\section*{Recovering the true dipole of an Al slab with Na on one face from uncorrected periodic cells}

\subsection*{Question}

I have an Al(100) slab with Na on its upper face, repeated periodically along the surface normal $z$. No dipole correction is applied. The dipole per area $m$ points from the clean face to the Na face, and I convert it to a potential step $S=m/\varepsilon_0$. The step changes with the cell height $L$, although the atoms sit at the same positions within the slab in every run:

\begin{center}
\begin{tabular}{ccc}
Run & $L$ (nm) & $S$ (V) \\
\hline
1 & 3.0 & 3.22 \\
2 & 5.0 & 2.18 \\
3 & 8.0 & 1.85
\end{tabular}
\end{center}

These values are made for an exercise, and $S$ is rounded to the nearest 0.01 V. The heights carry no error, and rounding is the error to be considered in $S$.

Can I get the step of the isolated slab and the slab's polarisability from these runs? How far can rounding shift them? And what are the work functions of the two faces?

\subsection*{Answer}

Yes. Two heights fix the two unknowns, and the third height tests the model. The premises are that the slab is neutral, that its electron density does not overlap that of its images, that lateral variations of the potential have died out in the vacuum, and that the dipole responds linearly to a field along $z$.

\textbf{The field that periodicity imposes.} Let $\phi(z)$ and $\rho(z)$ be the potential and charge density averaged over planes parallel to the surface. Put the cell boundaries $z=0$ and $z=L$ in the vacuum. Poisson's equation is $\phi''=-\rho/\varepsilon_0$, and the dipole per area is $m=\int_0^L z\rho\,dz$. Integration by parts gives
\begin{equation}
-\frac{m}{\varepsilon_0}=\int_0^L z\,\phi''\,dz
= L\,\phi'(L)-\left[\phi(L)-\phi(0)\right].
\end{equation}
For an isolated slab with no field outside, $\phi'(L)=0$, so the potential rises by $m/\varepsilon_0$ across the slab. The electron vacuum levels on the two sides then differ by $em/\varepsilon_0$, with $e>0$.

In the periodic cell $\phi(L)=\phi(0)$ instead. The vacuum field $E=-\phi'(L)$ is therefore
\begin{equation}
E=\frac{m}{\varepsilon_0 L}=\frac{S}{L}.
\end{equation}
It points along the dipole. A neutral slab by itself produces no plane-averaged field outside, so $E$ is also the external field that acts on the slab.

\textbf{The self-consistent dipole.} Let $m_0$ be the dipole per area at zero external field, and let $A$ be the polarisability per area, defined with respect to the external field. Then
\begin{equation}
m=m_0+AE=m_0+\frac{A}{\varepsilon_0L}\,m
\quad\Longrightarrow\quad
m=\frac{m_0}{1-A/(\varepsilon_0L)} .
\end{equation}
With $S_0=m_0/\varepsilon_0$ and the length $a=A/\varepsilon_0$, this reads
\begin{equation}
S=\frac{S_0}{1-a/L},\qquad\text{or}\qquad S=S_0+a\,\frac{S}{L}.
\end{equation}
For $0<a<L$ the false field enhances the dipole. The second form is a straight line: $S$ plotted against $S/L$ has slope $a$ and intercept $S_0$.

\textbf{Inversion.} I use runs 1 and 3 and keep run 2 for the test. Subtracting the two line equations gives $a$, and inserting $a$ into either one gives $S_0$:
\begin{equation}
a=\frac{S_1-S_3}{S_1/L_1-S_3/L_3},\qquad
S_0=S_1\left(1-\frac{a}{L_1}\right)
=\frac{S_1S_3\,(L_3-L_1)}{S_1L_3-S_3L_1}.
\end{equation}
The fields $S/L$ in the two runs are 1.07 V/nm and 0.231 V/nm. The result is
\begin{equation}
a=1.627\ \text{nm},\qquad S_0=1.474\ \text{V}.
\end{equation}
In terms of the original parameters, $m_0=\varepsilon_0S_0=0.0814\,e/\text{nm}$ and $A=\varepsilon_0a=0.0899\,e/\text{V}$.

\textbf{How errors in the data carry through.} Write $g_i=L_i-a$ and $w_i=g_i^2/L_i$. The model says $S_ig_i=S_0L_i$. A small change of the data and parameters obeys
\begin{equation}
g_i\,\delta S_i-S_i\,\delta a=L_i\,\delta S_0 .
\end{equation}
Multiply by $g_i/L_i$ and use $S_ig_i/L_i=S_0$:
\begin{equation}
w_i\,\delta S_i=S_0\,\delta a+g_i\,\delta S_0 .
\end{equation}
Since $g_3-g_1=L_3-L_1$, the difference of the equations for runs 3 and 1 gives $\delta S_0$. Back-substitution gives $\delta a$:
\begin{equation}
\delta S_0=\frac{w_3\,\delta S_3-w_1\,\delta S_1}{L_3-L_1},\qquad
\delta a=\frac{g_3w_1\,\delta S_1-g_1w_3\,\delta S_3}{S_0\,(L_3-L_1)} .
\end{equation}
Rounding limits each $|\delta S_i|$ to half a rounding step, $\eta=0.005$ V. In the worst case the two terms add, so to first order
\begin{equation}
|\delta S_0|\le\eta\,\frac{w_1+w_3}{L_3-L_1}=0.0057\ \text{V},\qquad
|\delta a|\le\eta\,\frac{g_3w_1+g_1w_3}{S_0(L_3-L_1)}=0.0074\ \text{nm}.
\end{equation}

You can check these bounds without derivatives. Raising $S_1$ and lowering $S_3$ by $\eta$, then repeating the inversion, raises $a$ by 0.0074 nm. Lowering $S_1$ and raising $S_3$ by $\eta$ raises $S_0$ by 0.0057 V.

The denominator $L_3-L_1$ shows why the heights should be well separated. Had I inverted runs 2 and 3, the same formula, with index 2 in place of 1, would have given a bound of 0.0123 V on $S_0$.

A shift $\delta$ common to both steps acts differently from rounding. Setting $\delta S_1=\delta S_3=\delta$ and expanding $w_i=L_i-2a+a^2/L_i$ gives
\begin{equation}
\delta S_0=\left(1-\frac{a^2}{L_1L_3}\right)\delta,
\qquad
\delta a=-\frac{a\,g_1g_3}{S_0L_1L_3}\,\delta .
\end{equation}
For these runs the first factor is 0.890, so most of a common offset passes into $S_0$.

\textbf{Test with the run left out.} At $L_2$ the fitted parameters predict
\begin{equation}
S_2^{\text{pred}}=\frac{S_0}{1-a/L_2}=2.185\ \text{V},
\end{equation}
while the table has 2.18 V. To judge the difference, apply the linearised model at $L_2$ and insert $\delta a$ and $\delta S_0$:
\begin{equation}
\delta S_2^{\text{pred}}=
\frac{(L_3-L_2)\,w_1\,\delta S_1+(L_2-L_1)\,w_3\,\delta S_3}{w_2\,(L_3-L_1)} .
\end{equation}
Rounding of runs 1 and 3 can thus move the prediction by up to 0.0053 V, and the entry for run 2 has its own rounding error of up to 0.005 V. The difference of 0.0046 V is smaller than the sum of the two, so run 2 agrees with the model within rounding.

How does the uncorrected step approach that of the isolated slab as the cell grows taller? The plot shows the model $S=S_0/(1-a/L)$ against $L$, with $S_0=1.474$ V and $a=1.627$ nm held at the values from runs 1 and 3, together with all three runs. The curve passes through run 2 to within the visible scale, falls steeply at small $L$ and then flattens, and it is still clearly above $S_0$ at the tallest cell shown.

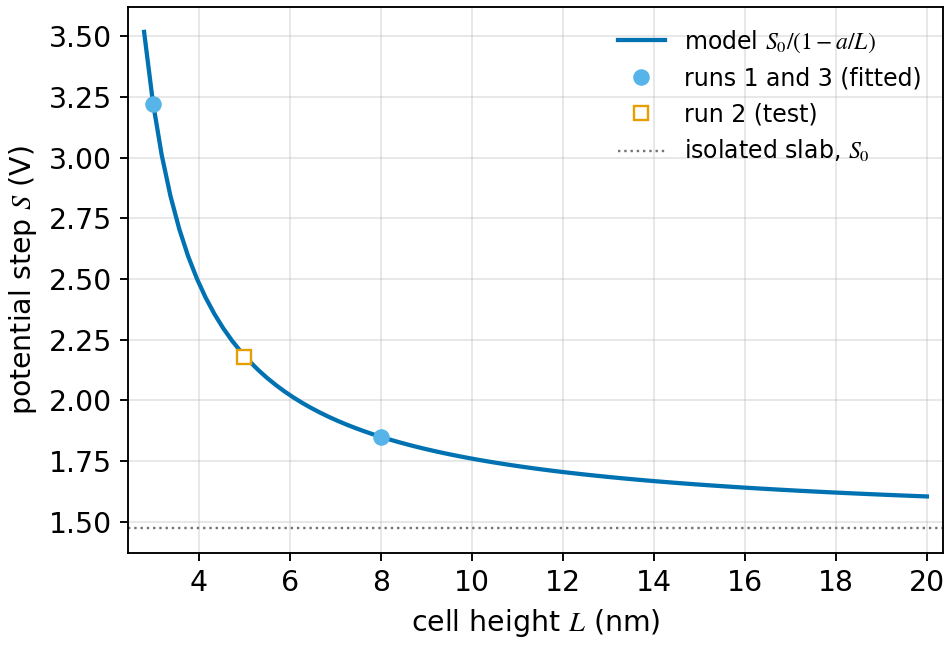

\textbf{What the length $a$ means for a metal slab.} Suppose the slab is thick enough for its interior to screen the field completely. By Gauss's law, the field $E$ outside then requires an induced charge per area $+\varepsilon_0E$ on the Na face and $-\varepsilon_0E$ on the clean face. If the centroids of these charges are a distance $d$ apart, the induced dipole per area is $\varepsilon_0Ed$. Hence
\begin{equation}
A=\varepsilon_0d,\qquad a=d,\qquad E=\frac{S}{L}=\frac{S_0}{L-d}.
\end{equation}
The fitted $a$ is the electrostatic thickness of the slab. The last relation says that the true step $S_0$ drops across the vacuum between the centroid plane of one slab and that of the next.

\textbf{Work functions.} The dipole points towards the Na face, so the electron vacuum level is lower there:
\begin{equation}
W_{\text{clean}}-W_{\text{Na}}=eS_0 .
\end{equation}
The difference of the work functions follows from your runs, but their absolute values need one reference. Assign to the clean face the compiled value for Al(100), 4.31 eV (Tran 2019). Then
\begin{equation}
W_{\text{Na}}=2.836\ \text{eV}.
\end{equation}
With the reference held fixed, rounding contributes at most 0.0057 eV to first order. This $W_{\text{Na}}$ belongs to the exercise, because $S_0$ comes from made-up data.

The same picture shows what happens if you read a vacuum level halfway across the gap of an uncorrected cell. Let $x$ be the distance into the vacuum from the centroid plane at the Na face. Relative to the Fermi level, the electron potential energy in the vacuum is
\begin{equation}
U(x)=W_{\text{Na}}+eEx,\qquad U(L-d)=W_{\text{Na}}+eS_0=W_{\text{clean}} .
\end{equation}
Halfway between the planes it equals $(W_{\text{Na}}+W_{\text{clean}})/2=3.573$ eV. That reading is wrong by $eS_0/2$ for either face, and since $L$ has dropped out, a taller cell does not cure it.

\textbf{What a taller cell does for the dipole.} The relative excess of the uncorrected step is
\begin{equation}
\frac{S}{S_0}-1=\frac{a}{L-a}.
\end{equation}
In run 3 it is still 25.5\,\%. To bring it down to a fraction $r$ you need $L=a(1+1/r)$. For $r=1\,\%$ this slab would need a cell 164 nm high, whereas the inversion above recovers $S_0$ from cells no taller than 8.0 nm.